Dear colleague,

Repeated multiplication of a trial state by $L-H$, where $H$ is a lattice Hamiltonian and $L$ is a constant, projects out the ground state under two conditions, one on $L$ and one on the trial state. I shall derive these conditions, the rate at which the energy estimate converges, and the growth of the number of multiplications with the size of the lattice. Then I shall put in numbers for a ring of four spins.

\medskip\noindent\textbf{Premises and notation.}
Let $H$ be Hermitian and act on a space of finite dimension, as it does on a finite lattice with finitely many states per site. It is then bounded. I label its distinct eigenvalues $E_0<E_1<\dots<E_M=E_{\max}$ and take $M\ge2$. If $P_k$ is the orthogonal projector on the level $E_k$, the spectral theorem gives
\begin{equation}
H=\sum_{k=0}^{M}E_kP_k,\qquad \sum_{k=0}^{M}P_k=1,\qquad P_jP_k=\delta_{jk}P_k .
\label{eq:spectral}
\end{equation}
I write $\Delta_k=E_k-E_0$ for the excitation energies, $\Delta=\Delta_1$ for the gap and $W=\Delta_M$ for the width of the spectrum.

The trial state $\psi_T$ is normalized. Its weights $w_k=\langle\psi_T|P_k|\psi_T\rangle$ are non-negative and add up to one, and its energy is $E_T=\sum_k w_kE_k$. The power method is the iteration
\begin{equation}
\psi_{n+1}=(L-H)\psi_n,\qquad \psi_0=\psi_T,
\label{eq:iteration}
\end{equation}
with a real energy $L$, which I call the shift. I take every multiplication to be carried out without statistical sampling, so the errors below are those of stopping at finite $n$. The two conditions are
\begin{equation}
w_0>0,\qquad L>\frac{E_0+E_{\max}}{2}.
\label{eq:conditions}
\end{equation}
The first allows me to define the normalized ground state $\phi_0=P_0\psi_T/\sqrt{w_0}$, for which $\langle\phi_0|\psi_T\rangle=\sqrt{w_0}$. For a nondegenerate ground level this condition says that the trial state overlaps the ground state. For a degenerate level, $\phi_0$ is the particular ground state that $\psi_T$ selects.

\medskip\noindent\textbf{Convergence of the state.}
By Eq.~(\ref{eq:spectral}), each step multiplies the component $P_k\psi_T$ by $L-E_k$, so that
\begin{equation}
\psi_n=(L-H)^n\psi_T=\sum_{k=0}^{M}(L-E_k)^nP_k\psi_T .
\label{eq:expansion}
\end{equation}
Put $\Lambda=L-E_0$. The condition on the shift reads $\Lambda>W/2$, so $\Lambda$ is positive and we may divide by $\Lambda^n$:
\begin{equation}
\frac{\psi_n}{\Lambda^n}=\sqrt{w_0}\,\phi_0+\sum_{k=1}^{M}r_k^n\,P_k\psi_T,\qquad
r_k=\frac{L-E_k}{L-E_0}=1-\frac{\Delta_k}{\Lambda}.
\label{eq:ratios}
\end{equation}
The ratios fall as the energy rises, $1>r_1>\dots>r_M$. The last of them, $r_M=1-W/\Lambda$, exceeds $-1$ because $\Lambda>W/2$. The largest modulus belongs to one of the two ends of this sequence, and therefore
\begin{equation}
\rho=\max_{k\ge1}|r_k|=\max\bigl(|r_1|,|r_M|\bigr)<1 .
\label{eq:rho}
\end{equation}
The components in Eq.~(\ref{eq:ratios}) are mutually orthogonal, so their squared norms add:
\begin{equation}
\left\|\frac{\psi_n}{\Lambda^n}-\sqrt{w_0}\,\phi_0\right\|^2
=\sum_{k=1}^{M}w_kr_k^{2n}\le(1-w_0)\,\rho^{2n}.
\label{eq:norm}
\end{equation}
The right side tends to zero. Thus $\psi_n/\Lambda^n$ tends to the nonzero vector $\sqrt{w_0}\,\phi_0$, and the normalized iterate $\psi_n/\|\psi_n\|$ tends to $\phi_0$. This proves that the conditions (\ref{eq:conditions}) suffice.

Equation~(\ref{eq:expansion}) also shows what happens without them. If $w_0=0$, no iterate has a ground-state component. For any shift, the ground and top components have the norms $\sqrt{w_0}\,|L-E_0|^n$ and $\sqrt{w_M}\,|L-E_{\max}|^n$, and
\begin{equation}
(L-E_{\max})^2-(L-E_0)^2=W\,(E_0+E_{\max}-2L).
\end{equation}
If $w_M>0$, the top component therefore keeps pace with the ground component when $L$ is at the midpoint of the spectrum, and outgrows it when $L$ is lower. For such a trial state the condition on the shift is necessary as well.

\medskip\noindent\textbf{The mixed energy.}
The mixed estimate places $H$ between the trial state and the iterate. Wherever its denominator is nonzero, Eq.~(\ref{eq:expansion}) gives
\begin{equation}
\mathcal{E}_n=\frac{\langle\psi_T|H|\psi_n\rangle}{\langle\psi_T|\psi_n\rangle}
=\frac{\sum_{k=0}^{M}w_kE_k(L-E_k)^n}{\sum_{k=0}^{M}w_k(L-E_k)^n}.
\end{equation}
Subtracting $E_0$ replaces $E_k$ by $\Delta_k$ as the factor multiplying $w_k$ in the numerator, which removes the term $k=0$. Dividing above and below by $w_0\Lambda^n$ and writing $a_k=w_k/w_0$, we obtain the error
\begin{equation}
\delta_n=\mathcal{E}_n-E_0
=\frac{\sum_{k=1}^{M}a_k\Delta_k\,r_k^n}{1+\sum_{k=1}^{M}a_k\,r_k^n}.
\label{eq:error}
\end{equation}
To bound it, define
\begin{equation}
A=\sum_{k=1}^{M}a_k=\frac{1-w_0}{w_0},\qquad
B=\sum_{k=1}^{M}a_k\Delta_k=\frac{E_T-E_0}{w_0}.
\end{equation}
By the triangle inequality, the numerator of Eq.~(\ref{eq:error}) has modulus at most $B\rho^n$, and the denominator is at least $1-A\rho^n$. Once $n$ is large enough that $A\rho^n<1$, the estimate is well defined and
\begin{equation}
|\delta_n|\le\frac{B\rho^n}{1-A\rho^n}\longrightarrow0 .
\end{equation}
The mixed energy thus converges under the same two conditions as the state.

\medskip\noindent\textbf{Which level sets the rate.}
The two ends of the excited spectrum compete in Eq.~(\ref{eq:rho}), and the outcome depends on the sign of
\begin{equation}
r_1+r_M=\frac{2(L-L_*)}{\Lambda},\qquad L_*=\frac{E_1+E_{\max}}{2}.
\end{equation}
For $L>L_*$ we have $r_1>r_M>-r_1$, so $r_1$ is positive and exceeds $|r_k|$ for every $k\ge2$. Suppose also that $w_1>0$. Taking the first term out of the numerator of Eq.~(\ref{eq:error}) gives
\begin{equation}
\delta_n=a_1\Delta\,r_1^n\;
\frac{1+\sum_{k=2}^{M}\frac{a_k\Delta_k}{a_1\Delta}\left(\frac{r_k}{r_1}\right)^n}
{1+\sum_{k=1}^{M}a_k\,r_k^n}.
\end{equation}
Both sums consist of finitely many terms that tend to zero. Hence
\begin{equation}
\mathcal{E}_n-E_0\sim\frac{w_1}{w_0}\,(E_1-E_0)\left(\frac{L-E_1}{L-E_0}\right)^n ,
\label{eq:asymptotic}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to one as $n\to\infty$. The lowest excitation dominates under the premises $L>L_*$ and $w_1>0$, and the first of these is stronger than the condition for convergence. Levels of zero weight drop out of all the sums. If a symmetry of your trial state removes the first excited level, $E_1$ in this argument is to be read as the lowest excited level that remains.

For shifts between the midpoint of the spectrum and $L_*$, the ratio $r_M$ is negative and has the largest modulus. If $w_M>0$, the top level then dominates, and the error alternates in sign at large $n$. The mixed energy is consequently not in general an upper bound on $E_0$.

Below $L_*$, $\rho=W/\Lambda-1$ falls as the shift rises. Above $L_*$, $\rho=1-\Delta/\Lambda$ rises with it. The minimum is therefore at $L_*$, where $\Lambda=(W+\Delta)/2$ and
\begin{equation}
\rho_{\min}=\frac{W-\Delta}{W+\Delta}.
\label{eq:best}
\end{equation}

\medskip\noindent\textbf{The number of steps.}
Take $L\ge L_*$ and put $x=\Delta/\Lambda$, which lies between zero and one. Write $r_1^n=e^{-n/n_0}$, so that $n_0$ is the number of steps over which this factor falls by $e$:
\begin{equation}
\frac{1}{n_0}=-\ln(1-x)=\int_0^x\frac{dt}{1-t}.
\end{equation}
The integrand lies between $1$ and $1/(1-x)$, so the integral lies between $x$ and $x/(1-x)$. Taking reciprocals,
\begin{equation}
\frac{L-E_0}{E_1-E_0}-1<n_0<\frac{L-E_0}{E_1-E_0}.
\label{eq:nzero}
\end{equation}
To within one step, the decay constant is the ratio of $L-E_0$ to the gap. Choosing $n\gg(L-E_0)/(E_1-E_0)$ therefore makes the factor $r_1^n$ much smaller than one.

For $L\ge E_{\max}$ we can bound the error from both sides at every $n$. All the $r_k$ are then non-negative. The numerator of Eq.~(\ref{eq:error}) lies between its first term and $Br_1^n$, and the denominator lies between $1$ and $1+A=1/w_0$. It follows that
\begin{equation}
w_1\Delta\,e^{-n/n_0}\le\delta_n\le B\,e^{-n/n_0}.
\end{equation}
For $w_1>0$ and a tolerance $\varepsilon>0$, reaching $\delta_n\le\varepsilon$ requires $n\ge n_-$ and is guaranteed by $n\ge n_+$, where
\begin{equation}
n_-=n_0\ln\frac{w_1\Delta}{\varepsilon},\qquad
n_+=n_0\ln\frac{E_T-E_0}{w_0\,\varepsilon}.
\label{eq:steps}
\end{equation}
The tolerance and the quality of the trial state enter through the logarithms, while the shift and the gap fix the prefactor.

\medskip\noindent\textbf{Growth with the lattice.}
Since $\Lambda>W/2$, a spectral width proportional to the number of sites forces $\Lambda$ to grow at least in that proportion. I shall establish such a width for the antiferromagnetic Heisenberg ring,
\begin{equation}
H=J\sum_{i=1}^{N}\mathbf{S}_i\cdot\mathbf{S}_{i+1},\qquad \mathbf{S}_{N+1}=\mathbf{S}_1,\qquad J>0 .
\end{equation}
Here $N\ge4$ is even, the $\mathbf{S}_i$ are spin-$1/2$ operators in units of $\hbar$, and each bond is counted once.

A single bond has the energy $J/4$ in its triplet and $-3J/4$ in its singlet. Every expectation value of $H$ therefore lies between $-3NJ/4$ and $NJ/4$. The fully polarized state reaches the upper limit, so $E_{\max}=NJ/4$. The N\'eel state, with alternating up and down spins, has the expectation value $-NJ/4$, and the variational principle gives $E_0\le-NJ/4$. Together these yield
\begin{equation}
\frac{NJ}{2}\le W\le NJ .
\label{eq:width}
\end{equation}

To select a shift, expand $(L-H)^n$ in the basis of up and down spins. Each of its elements is a sum over paths of configurations, and each path contributes a product of $n$ elements of $L-H$. These products can serve as Monte Carlo weights if the elements are non-negative. The off-diagonal elements of $H$ exchange antiparallel neighbours and equal $J/2$. Multiply each basis state by $-1$ for every down spin on an even site. An exchange changes the number of such spins by one, so the nonzero off-diagonal elements of $L-H$ become $+J/2$. The largest diagonal element of $H$ is $NJ/4$. The smallest shift that makes $L-H$ non-negative on the whole configuration space is thus $L=NJ/4=E_{\max}$.

With this shift $\Lambda=W$, and Eqs.~(\ref{eq:nzero}) and (\ref{eq:width}) give
\begin{equation}
\frac{NJ}{2\Delta}-1<n_0<\frac{NJ}{\Delta}.
\label{eq:scaling}
\end{equation}
The decay constant grows as $N$ divided by the gap in units of $J$, where the gap is that of the $N$-site ring. No other shift removes the factor $N$: even at the optimum (\ref{eq:best}), the same two equations give $n_0>NJ/(4\Delta)-1/2$.

\medskip\noindent\textbf{The four-site ring.}
Take $N=4$ with an assumed exchange constant $J=130$~meV; the numbers that follow belong to this model. With $\mathbf{S}_{13}=\mathbf{S}_1+\mathbf{S}_3$, $\mathbf{S}_{24}=\mathbf{S}_2+\mathbf{S}_4$ and the total spin $\mathbf{S}=\mathbf{S}_{13}+\mathbf{S}_{24}$, the four bonds combine into $H=J\,\mathbf{S}_{13}\cdot\mathbf{S}_{24}$. Squaring $\mathbf{S}$ gives the eigenvalues
\begin{equation}
E=\frac{J}{2}\bigl[S(S+1)-S_{13}(S_{13}+1)-S_{24}(S_{24}+1)\bigr].
\end{equation}
For $S_{13}=S_{24}=1$, the total spins $S=0,1,2$ have the energies $-2J$, $-J$ and $J$. The seven states in which at least one pair is a singlet have zero energy. Thus $E_0=-2J$, $E_1=-J$, $E_2=0$ and $E_3=E_{\max}=J$, with $\Delta=J$ and $W=3J$. The threshold for convergence is $L=-J/2=-65$~meV, and the lowest excitation dominates for $L>L_*=0$.

As trial state take the N\'eel state with sites 1 and 3 up. It has $S_{13}=S_{24}=1$ with projections $+1$ and $-1$. The Clebsch--Gordan coefficients for two unit spins express it in states $|S,S^z\rangle$:
\begin{equation}
\psi_T=\frac{1}{\sqrt3}\,|0,0\rangle+\frac{1}{\sqrt2}\,|1,0\rangle+\frac{1}{\sqrt6}\,|2,0\rangle .
\end{equation}
The weights are $w_0=1/3$, $w_1=1/2$, $w_2=0$ and $w_3=1/6$, and $E_T=-J$. Equation~(\ref{eq:error}) becomes
\begin{equation}
\delta_n=\frac{3J\,(r_1^n+r_3^n)}{2+3r_1^n+r_3^n},\qquad
r_1=\frac{L+J}{L+2J},\qquad r_3=\frac{L-J}{L+2J}.
\label{eq:ring}
\end{equation}
The table gives this error in meV for three shifts.

\begin{center}
\begin{tabular}{rrrr}
\hline
$n$ & $L=J$ & $L=-J/4$ & $L=-J/2$ \\
\hline
1 & $65$ & $-43.3$ & $-130$ \\
2 & $52$ & $88.4$ & $130$ \\
5 & $21.4$ & $-36.0$ & $-384$ \\
10 & $3.30$ & $6.66$ & $130$ \\
15 & $0.444$ & $-1.26$ & $-390$ \\
20 & $0.0586$ & $0.233$ & $130$ \\
\hline
\end{tabular}
\end{center}

At the threshold $L=-J/2$ we have $r_3=-1$, and the error approaches $J$ for even $n$ and $-3J$ for odd $n$. At $L=-J/4$ the ratios are $r_1=3/7$ and $r_3=-5/7$, so the energy converges with an alternating error governed by the top level.

Which shift makes the ring converge fastest at large $n$? The figure shows $|r_1|$ and $|r_3|$ against $L$ for $J=130$ meV, and the larger of the two is $\rho$. It drops below one as $L$ passes the threshold at $-65$ meV, reaches its minimum $\rho_{\min}=1/2$ where the curves cross at $L_*=0$, and rises again beyond that point, where the lowest excitation sets the rate.

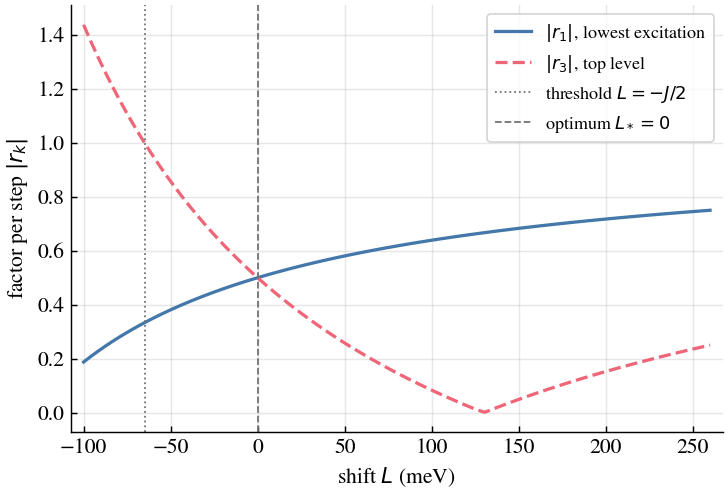

At $L=J$, the shift selected above, $r_3=0$ and $r_1=2/3$. The first step removes the top level, and the error approaches $(3J/2)(2/3)^n$, as Eq.~(\ref{eq:asymptotic}) requires. The decay constant is $n_0=2.47$, within one step of $(L-E_0)/\Delta=3$. For a tolerance $\varepsilon=0.1$~meV, Eq.~(\ref{eq:steps}) gives $n_-=16.0$ and $n_+=20.4$. Solving Eq.~(\ref{eq:ring}) for $\delta_n\le\varepsilon$ gives a value between these bounds,
\begin{equation}
n\ge n_0\ln\left[\frac32\left(\frac{J}{\varepsilon}-1\right)\right]=18.7.
\end{equation}
You therefore need 19 multiplications, after which the mixed energy lies $0.0879$~meV above the ground-state energy $E_0=-260$~meV.

\medskip\noindent With best regards,\\
Your colleague in theory